# Upper bound on inductive power-transfer efficiency with electron inertia

## Result

An inductive source is modelled as a transformer. Its primary is a coil with quality factor $Q$, and its secondary is a single plasma loop with resistance $R_p$ and geometric inductance $L_g$. Let $k$ be the coupling coefficient, $\omega$ the angular drive frequency, $\nu$ the electron momentum-transfer collision frequency and $a=\omega/\nu$. When $R_p$ varies at fixed $Q$, $k$, $L_g$, $\omega$ and $\nu$, the efficiency $\eta$ obeys

$$
\eta\le\eta_{\max}=\frac{1}{1+\dfrac{2\left(\sqrt{1+a^2}+a\right)}{k^2Q}},
\tag{1}
$$

with equality at

$$
R_p=\frac{\omega L_g}{\sqrt{1+a^2}} .
\tag{2}
$$

Here $\eta$ is the power absorbed by the plasma divided by the power absorbed by plasma and coil together. Losses in the matching network and in the chamber walls are outside the model.

## Circuit and conventions

Phasors are peak values with time factor $e^{j\omega t}$. The coil has inductance $L_c$ and resistance $R_c=\omega L_c/Q$. The mutual inductance is $M=k\sqrt{L_cL_g}$, with $0<k<1$, so $k$ is defined with the geometric inductance alone.

**Electron inertia.** For cold electrons of density $n$ and mass $m$, the momentum balance $m(\nu+j\omega)u=-eE$ gives the current density

$$
J=-enu=\frac{ne^2}{m(\nu+j\omega)}\,E .
$$

Let the current fill a loop of length $\ell$ and cross section $A$ uniformly, and leave out displacement current. The material impedance of the loop is then

$$
\frac{E\ell}{JA}=\frac{m\ell}{ne^2A}(\nu+j\omega)=R_p+j\omega L_e,
$$

$$
R_p=\frac{m\nu\ell}{ne^2A},\qquad L_e=\frac{m\ell}{ne^2A}=\frac{R_p}{\nu}.
\tag{3}
$$

The inertia inductance $L_e$ adds to $L_g$. At fixed $\nu$, $\ell$ and $A$, the resistance is varied through the density $n$, and $L_e$ changes in proportion to $R_p$.

**Efficiency.** The voltage balance of the plasma loop,

$$
0=j\omega M I_c+\left[R_p+j\omega(L_g+L_e)\right]I_p ,
$$

fixes the ratio of plasma current $I_p$ to coil current $I_c$:

$$
\frac{|I_p|^2}{|I_c|^2}=\frac{\omega^2M^2}{R_p^2+\omega^2(L_g+L_e)^2}.
$$

The absorbed powers are $R_p|I_p|^2/2$ and $R_c|I_c|^2/2$. Inserting $R_c$ and $M$ gives

$$
\frac1\eta=1+\frac{1}{k^2Q}\,\frac{R_p^2+\omega^2(L_g+L_e)^2}{\omega L_g R_p}.
\tag{4}
$$

Equation (4) holds for any value of $L_e$. The wrong attempt and the mended derivation both start from it.

## Wrong attempt: the inertia inductance is held fixed

**This section is wrong. Its final formulas must not be used.**

To find the best $R_p$, differentiate the fraction in (4) with respect to $R_p$, treating $L_g$ and $L_e$ as two constant inductances:

$$
\frac{d}{dR_p}\left[\frac{R_p^2+\omega^2(L_g+L_e)^2}{\omega L_gR_p}\right]
=\frac{1}{\omega L_g}\left[1-\frac{\omega^2(L_g+L_e)^2}{R_p^2}\right]=0 .
\tag{5, wrong}
$$

The optimum therefore seems to be a match of resistance to total reactance:

$$
R_p=\omega(L_g+L_e).
\tag{6, wrong}
$$

Now insert $L_e=R_p/\nu$, so that $\omega L_e=aR_p$. Equation (6) becomes $R_p=\omega L_g+aR_p$, hence

$$
R_p=\frac{\omega L_g}{1-a}.
\tag{7, wrong}
$$

At this point the fraction in (4) equals $2R_p/(\omega L_g)=2/(1-a)$, and the supposed best efficiency is

$$
\eta_{\rm wrong}=\frac{1}{1+\dfrac{2}{(1-a)k^2Q}} .
\tag{8, wrong}
$$

## The symptom

For $a>1$, equation (7) gives a negative plasma resistance, although every factor of $R_p$ in (3) is positive. Equation (8) fails with it: the efficiency exceeds 1 when $(a-1)k^2Q>2$, and is negative when $(a-1)k^2Q<2$.

The contradiction is visible before any algebra. The total plasma reactance is $\omega L_g+aR_p$. For $a\ge1$ it is larger than $R_p$ at every positive $R_p$, so the match demanded by (6) cannot occur. Yet (4) tends to $\eta=0$ both for $R_p\to0$ and for $R_p\to\infty$, and $\eta$ is positive in between. A maximum at positive $R_p$ must exist, and the attempt has missed it.

For $0<a<1$ the symptom is absent, but the answer is still wrong. Equation (7) then names an attainable state, and (8) is its true efficiency. That state differs from the optimum (2), so (8) lies below the bound. The two answers agree in the limit $a\to0$.

## The faulty line

The fault is in (5). The derivative is taken at constant $L_e$, while (3) requires $L_e=R_p/\nu$. Inserting that relation afterwards, as in (7), does not restore the missing part of the derivative.

With $x=R_p/(\omega L_g)$ and $y=L_e/L_g$, the fraction in (4) is

$$
F(x,y)=\frac{x^2+(1+y)^2}{x},\qquad y=ax .
$$

Its derivative along the path that the plasma follows is

$$
\frac{dF}{dx}=\underbrace{1-\frac{(1+y)^2}{x^2}}_{\text{kept in (5)}}+\underbrace{a\,\frac{2(1+y)}{x}}_{\text{lost in (5)}} .
\tag{9}
$$

The lost term is positive: raising $R_p$ also raises the reactance that opposes the plasma current. Leaving it out pushes the supposed optimum to too large a resistance, and for $a\ge1$ past every finite one.

Equation (6) does answer a different question. By (3), $L_e$ stays constant if $n$, $\ell$ and $A$ are fixed and $R_p$ is varied through $\nu$. The optimum then has $\nu=R_p/L_e=\omega(1+L_g/L_e)$, which means $a<1$. It cannot describe a source whose given $a$ exceeds 1.

## Mended derivation

Insert $y=ax$ before optimising:

$$
F=\frac{x^2+(1+ax)^2}{x}=(1+a^2)x+2a+\frac1x .
\tag{10}
$$

Completing the square gives

$$
F=2\left(\sqrt{1+a^2}+a\right)+\left(\sqrt{1+a^2}\,\sqrt{x}-\frac{1}{\sqrt{x}}\right)^2 .
\tag{11}
$$

The square is never negative, and it vanishes at $x=1/\sqrt{1+a^2}$. This is the resistance (2). Since $1/\eta=1+F/(k^2Q)$, the smallest $F$ gives the largest $\eta$, which is (1). The proof covers all positive $R_p$, so the maximum is global.

Three consequences follow.

- At the optimum $L_e/L_g=a/\sqrt{1+a^2}$, so the inertia inductance stays below the geometric one.
- For $a\to0$ the bound becomes $1/[1+2/(k^2Q)]$. For $a\to\infty$ the loss term $2(\sqrt{1+a^2}+a)/(k^2Q)$ approaches $4a/(k^2Q)$.
- A target efficiency $\eta_t$ requires $k^2Q\ge2(\sqrt{1+a^2}+a)\,\eta_t/(1-\eta_t)$.

## Size of the error in a planar argon source

The source runs at 13.56 MHz and 0.7 Pa. The model assumes a gas temperature of 400 K, an electron–argon momentum-transfer rate constant $K_m$ of 10⁻¹³ m³/s, a coil quality factor of 200 and a coupling coefficient of 0.5. All results below belong to this model.

With the ideal-gas density, $\nu=K_m\,p/(k_BT)$ is 1.27 × 10⁷ s⁻¹. The angular frequency is 8.52 × 10⁷ s⁻¹, so $a$ is 6.72. The product $k^2Q$ is 50. For 1000 W absorbed by coil and plasma together, the two answers are:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| $R_p/(\omega L_g)$ | −0.175 | 0.147 |
| Best efficiency | 1.007 | 0.6491 |
| Plasma power in W | 1007 | 649.1 |
| Coil loss in W | −7.04 | 351 |

The wrong attempt overstates the best efficiency by 35.8 percentage points, a factor of 1.55. It also turns the coil into a source of power.

### The same slip with its symptom hidden

If a number is inserted for $L_e$ and never updated, no negative resistance appears. Suppose the source already runs at its true optimum, and $L_e$ is frozen at its value there, $L_e/L_g=a/\sqrt{1+a^2}$. Equation (6) then recommends

$$
\frac{R_p}{\omega L_g}=1+\frac{a}{\sqrt{1+a^2}},
$$

which is larger than the true optimum by the factor $\sqrt{1+a^2}+a$, here 13.5. At fixed $\nu$, $\ell$ and $A$, this means lowering the electron density by the same factor.

The frozen calculation promises an efficiency of 0.926. With $L_e$ updated to $R_p/\nu$, equation (4) gives 0.321 at the recommended resistance, below the 0.649 from which the source started. The check that exposes the hidden slip is to recompute $L_e=R_p/\nu$ at the proposed optimum: $L_e/L_g$ is 13.4 there, against the frozen 0.989.

The plot below shows the efficiency (4) against $R_p/(\omega L_g)$ at $a$ = 6.72 and $k^2Q$ = 50, once with $L_e=R_p/\nu$ and once with $L_e$ frozen at its value at the true optimum. The two curves cross at the true optimum, where the updated one has its maximum. From there to the recommended resistance the frozen curve keeps rising, while the updated one falls.

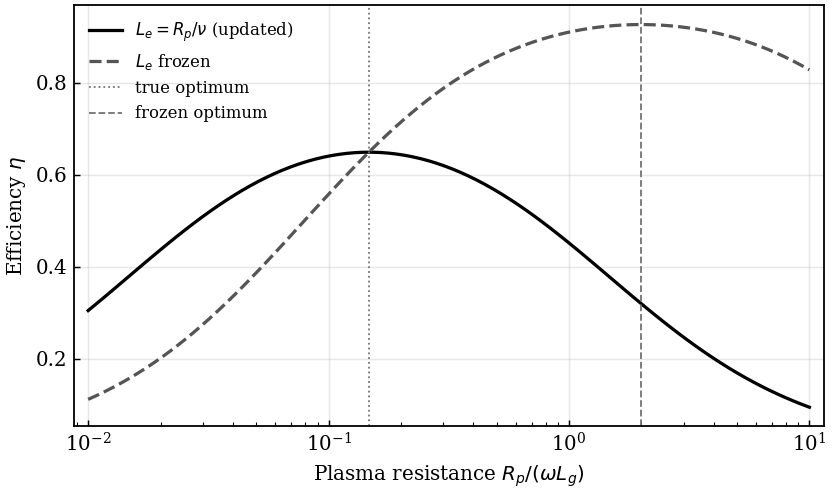

To permit an efficiency of 0.8 at this value of $a$, the mended bound requires $k^2Q$ of at least 108.